\section*{Nematic--smectic bifurcation of parallel hard cylinders}

\subsection*{Premises and conventions}

I consider identical hard cylinders of length $L$ and diameter $D$, all with their axes along $z$ and free to translate. The particle volume is $v=\pi D^2L/4$, the mean number density is $\rho$, and $\eta=\rho v$. The uniform fluid is the nematic phase here. A density wave along $z$ is smectic order, and a wave perpendicular to $z$ is columnar order.

The Mayer function $f(\mathbf r)$ is $-1$ when two cylinders at separation $\mathbf r$ overlap, and $0$ otherwise. With $\beta=1/k_BT$ and $f_{ij}=f(\mathbf r_i-\mathbf r_j)$, I take the excess free energy through the third virial term:
\begin{equation}
\beta F_{\rm ex}=-\frac12\int\!\!\int\rho_1\rho_2f_{12}\,d1\,d2-\frac{\sigma}{6}\int\!\!\int\!\!\int\rho_1\rho_2\rho_3f_{12}f_{13}f_{23}\,d1\,d2\,d3 .
\end{equation}
The second virial level is $\sigma=0$, the third is $\sigma=1$. Two functional derivatives, taken at uniform density, give the direct correlation function
\begin{equation}
c(\mathbf r_{12})=-\frac{\delta^2\beta F_{\rm ex}}{\delta\rho_1\delta\rho_2}=f_{12}\left[1+\sigma\rho\int f_{13}f_{23}\,d3\right].
\end{equation}
My Fourier convention is $\hat c(\mathbf k)=\int c(\mathbf r)e^{-i\mathbf k\cdot\mathbf r}d\mathbf r$.

\subsection*{The instability condition}

I perturb the uniform fluid by $\delta\rho=\rho\epsilon\cos(\mathbf k\cdot\mathbf r)$ with $\mathbf k\neq0$, in a volume $V$ holding whole periods. The first-order change of the grand potential vanishes, because $\int\delta\rho\,d\mathbf r=0$. The ideal term contributes $\frac12\int\delta\rho^2/\rho$ at second order, and the excess term contributes $-\frac12\int\!\int\delta\rho_1\,c_{12}\,\delta\rho_2$. Since $\cos^2$ averages to $1/2$,
\begin{equation}
\frac{\beta\,\Delta\Omega}{V}=\frac{\rho\epsilon^2}{4}\left[1-\rho\hat c(\mathbf k)\right].
\end{equation}
The uniform fluid is locally stable while the bracket is positive for every $\mathbf k$. Linearising the stationarity condition of the grand potential gives $\delta\rho/\rho=c*\delta\rho$, which this wave solves precisely when
\begin{equation}
1-\rho\hat c(\mathbf k)=0 .
\end{equation}
I therefore look for the smallest $\eta$ at which this equation has a solution.

\subsection*{Fourier transform for cylinders}

Two parallel cylinders overlap when $|z|<L$ and the lateral distance $s$ is below $D$. The excluded region is thus a cylinder of height $2L$ and radius $D$. I write $x=k_zL$, $y=k_\perp D$ and
\begin{equation}
j(x)=\frac{\sin x}{x},\qquad J(y)=\frac{2J_1(y)}{y},
\end{equation}
both equal to 1 at the origin. The two factors of the transform are $\int_{-L}^{L}\cos(k_zz)\,dz=2L\,j(x)$ and $2\pi\int_0^DJ_0(k_\perp s)\,s\,ds=\pi D^2J(y)$, so
\begin{equation}
\hat f(\mathbf k)=-2\pi D^2L\,j(x)J(y)=-8v\,j(x)J(y).
\end{equation}

For the third virial term, $\int f_{13}f_{23}\,d3$ is the common volume of two excluded cylinders displaced by $\mathbf r_{12}$. It equals $(2L-|z|)A(s)$, where $A$ is the common area of two discs of radius $D$:
\begin{equation}
A(s)=2D^2\arccos\frac{s}{2D}-\frac s2\sqrt{4D^2-s^2},\qquad A'(s)=-\sqrt{4D^2-s^2}.
\end{equation}
The factor $f_{12}$ restricts the transform to $|z|<L$, $s<D$. One integration by parts gives the longitudinal factor,
\begin{equation}
2\int_0^L(2L-z)\cos(k_zz)\,dz=2L^2h(x),\qquad h(x)=j(x)+w(x),\quad w(x)=\frac{1-\cos x}{x^2}.
\end{equation}

For the lateral factor I decompose $A$ into discs. With $\Theta$ the unit step, for $s<D$,
\begin{equation}
A(s)=A(D)+\int_0^D|A'(r)|\,\Theta(r-s)\,dr .
\end{equation}
Transforming disc by disc gives
\begin{equation}
T(k_\perp)=\pi D^2A(D)J(k_\perp D)+\pi\int_0^D r^2\sqrt{4D^2-r^2}\,J(k_\perp r)\,dr .
\end{equation}
At $k_\perp=0$ the substitution $r=2D\sin\theta$ turns the integral into $\pi D^4(\pi/3-\sqrt3/4)$. With $A(D)=D^2(2\pi/3-\sqrt3/2)$ the sum is
\begin{equation}
T(0)=\pi^2D^4g,\qquad g=1-\frac{3\sqrt3}{4\pi}.
\end{equation}
I set $u(y)=T/T(0)$. Because $f_{12}=-1$ in the overlap region, the third virial part of $-\rho\hat c$ is $+\rho^2\,2L^2h\,T$. Inserting $\rho=4\eta/(\pi D^2L)$,
\begin{equation}
1-\rho\hat c=1+8\eta\,j(x)J(y)+32\sigma g\eta^2\,h(x)u(y).
\end{equation}
The ratio $L/D$ has dropped out. Hence the critical values of $\eta$, $k_zL$ and $k_\perp D$ do not depend on it at either level.

\subsection*{Lowest values of the two shape functions}

Both shape functions obey $q''+(p/x)q'+q=0$, with $p=2$ for $j$ and $p=3$ for $J$. Therefore
\begin{equation}
\frac{d}{dx}\left(q^2+q'^2\right)=-\frac{2p}{x}q'^2\le0 ,
\end{equation}
and $|q|$ decreases from one stationary point to the next. Each function starts at 1, so its first minimum is its global minimum, and $|q|<1$ away from the origin.

For $j$ the stationary condition is $\tan x=x$. Its first positive root is $x_2=$ 4.493, and there
\begin{equation}
j(x_2)=\cos x_2=-m_1,\qquad m_1=\frac1{\sqrt{1+x_2^2}} .
\end{equation}
For $J$ I use $J'(y)=-2J_2(y)/y$. The first positive zero of $J_2$ is $y_c=$ 5.136, where $J=J_0(y_c)=-m_2$. The two depths are $m_1=$ 0.217 and $m_2=$ 0.132.

\subsection*{Second virial level}

With $\sigma=0$ I need the lowest value of the product $jJ$. A negative product has one negative factor, of magnitude at most $m_1$ or $m_2$, while the other factor is at most 1. Since $m_2<m_1$, the lowest value is $-m_1$, reached only at $y=0$, $x=x_2$. The first instability over all directions of $\mathbf k$ is therefore smectic:
\begin{equation}
1+8\eta\frac{\sin k_zL}{k_zL}=0,\qquad \eta_2=\frac{\sqrt{1+x_2^2}}{8},\qquad \frac{\lambda_2}{L}=\frac{2\pi}{x_2}.
\end{equation}
This gives $\eta_2=$ 0.575 and $\lambda_2/L=$ 1.398.

For purely lateral waves the condition is first met at $k_\perp D=y_c$ and $\eta_c=1/(8m_2)=$ 0.945. Every plane normal to the axes cuts the cylinders in non-overlapping discs, so Thue's theorem bounds $\eta$ by $\pi/(2\sqrt3)=$ 0.907. The columnar root lies above this bound, and the smectic root below it.

\subsection*{Third virial level}

With $\sigma=1$ I first take $\mathbf k$ along $z$, where $J=u=1$. Writing $a=8\eta$ and $b=32g\eta^2$,
\begin{equation}
\Phi(x)=1+a\,j(x)+b\,h(x).
\end{equation}
Dividing $\Phi=0$ by $\eta^2$ gives a quadratic in $1/\eta$. Its larger root belongs to the smaller $\eta$:
\begin{equation}
\frac1{\eta(x)}=-4j(x)+\sqrt{16j(x)^2-32g\,h(x)} .
\end{equation}

I can confine the search in $x$. Where $\sin x\ge0$, both $j$ and $h$ are non-negative and $\Phi\ge1$. On $\pi<x<2\pi$,
\begin{equation}
x^2h=2\sin\frac x2\left(x\cos\frac x2+\sin\frac x2\right),
\end{equation}
which changes sign once, from positive to negative, because $\tan(x/2)+x$ increases there. Where $h\ge0$, any real root has $1/\eta\le-8j\le8m_1$, so $\eta\ge\eta_2$. On the part with $h<0$ a numerical maximisation of $1/\eta(x)$ gives $x_3=$ 4.640 and
\begin{equation}
\eta_3=\eta(x_3),\qquad \frac{\lambda_3}{L}=\frac{2\pi}{x_3},
\end{equation}
that is, $\eta_3=$ 0.355 and $\lambda_3/L=$ 1.354. This $\eta_3$ is below $\eta_2$. For the remaining $x>3\pi$ I use $h\ge j\ge-1/x$, so $\Phi>1-(a+b)/(3\pi)$. At $\eta_3$ the sum $a+b$ is 5.20, below $3\pi$, so no earlier root exists there.

The packing fraction $\eta$ at which a wave along $z$ first satisfies $1-\rho\hat c=0$ is plotted against $k_zL$ for both virial levels, with $k_\perp=0$. The minimum of each curve marks the smectic instability. The third virial term lowers this minimum from 0.575 to 0.355 and moves it to a slightly larger $k_zL$.

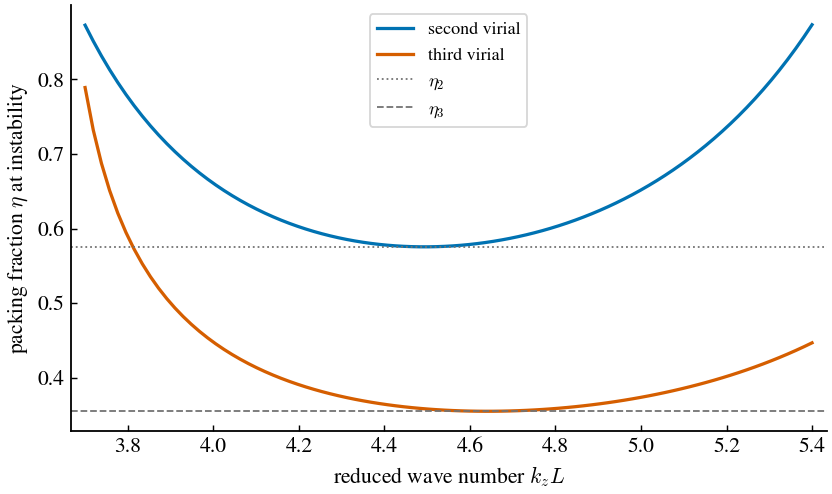

Next I admit all directions. The disc decomposition has positive weights, so $u$, like $J$, lies in $[-m_2,1]$. At fixed $x$ the expression $1+a\,jJ+b\,hu$ is linear in $(J,u)$, and on the square $[-m_2,1]^2$ its minimum sits at a corner. Corner $(1,1)$ is $\Phi(x)$. With $-m_1\le j\le1$, $0\le w\le1/2$, $h\le3/2$ and $a>m_2b$, the other three corners obey
\begin{align}
(-m_2,-m_2):&\quad \ge 1-m_2\left(a+\tfrac32b\right),\\
(1,-m_2):&\quad \ge 1-(a-m_2b)m_1-\tfrac12m_2b,\\
(-m_2,1):&\quad \ge 1-m_2a-m_1b .
\end{align}
At $\eta_3$ these bounds are 0.156, 0.295 and 0.112, all positive. Each decreases with $\eta$ (the second because $m_1<1/2$), and $b/a=4g\eta$ increases with $\eta$, so they stay positive for every smaller $\eta$. A zero at $\eta_3$ thus requires $J=u=1$, hence $k_\perp=0$. The smectic instability comes first at the third virial level too.

\subsection*{From instability to bifurcation}

I restrict the stationarity equation to even functions of $z$ with the critical period, at the chemical potential of the uniform fluid. The linearised operator is the identity minus a compact convolution, with eigenvalues $1-\rho\hat c(nk^*)$, where $k^*=x_2/L$ or $x_3/L$ and $n=0,1,2,\dots$ The eigenvalue for $n=1$ vanishes. For $n=0$ it is positive, and for $n\ge2$ it is positive because $nk^*L>2\pi$ lies outside the critical interval. The kernel is therefore one-dimensional. The critical eigenvalue has the $\eta$-derivative $8j+64\sigma g\eta h$, which is negative since $j<0$ at both levels and $h<0$ at $x_3$. These are the conditions of the Crandall--Rabinowitz theorem, so a branch of layered solutions leaves the nematic at $\eta_2$ or $\eta_3$.

\subsection*{Numerical illustration}

I take model cylinders with $L=$ 1000 nm and $D=$ 100 nm. The critical density is $\rho=\eta/v$ and the layer spacing is $\lambda=2\pi L/x$:

\begin{center}
\begin{tabular}{lccc}
Level & $\eta$ & $\rho$ (cm$^{-3}$) & $\lambda$ (nm)\\
\hline
second virial & 0.575 & 7.33 × 10¹³ & 1398\\
third virial & 0.355 & 4.52 × 10¹³ & 1354
\end{tabular}
\end{center}

The third virial term multiplies the critical density by 0.616 and the layer spacing by 0.968.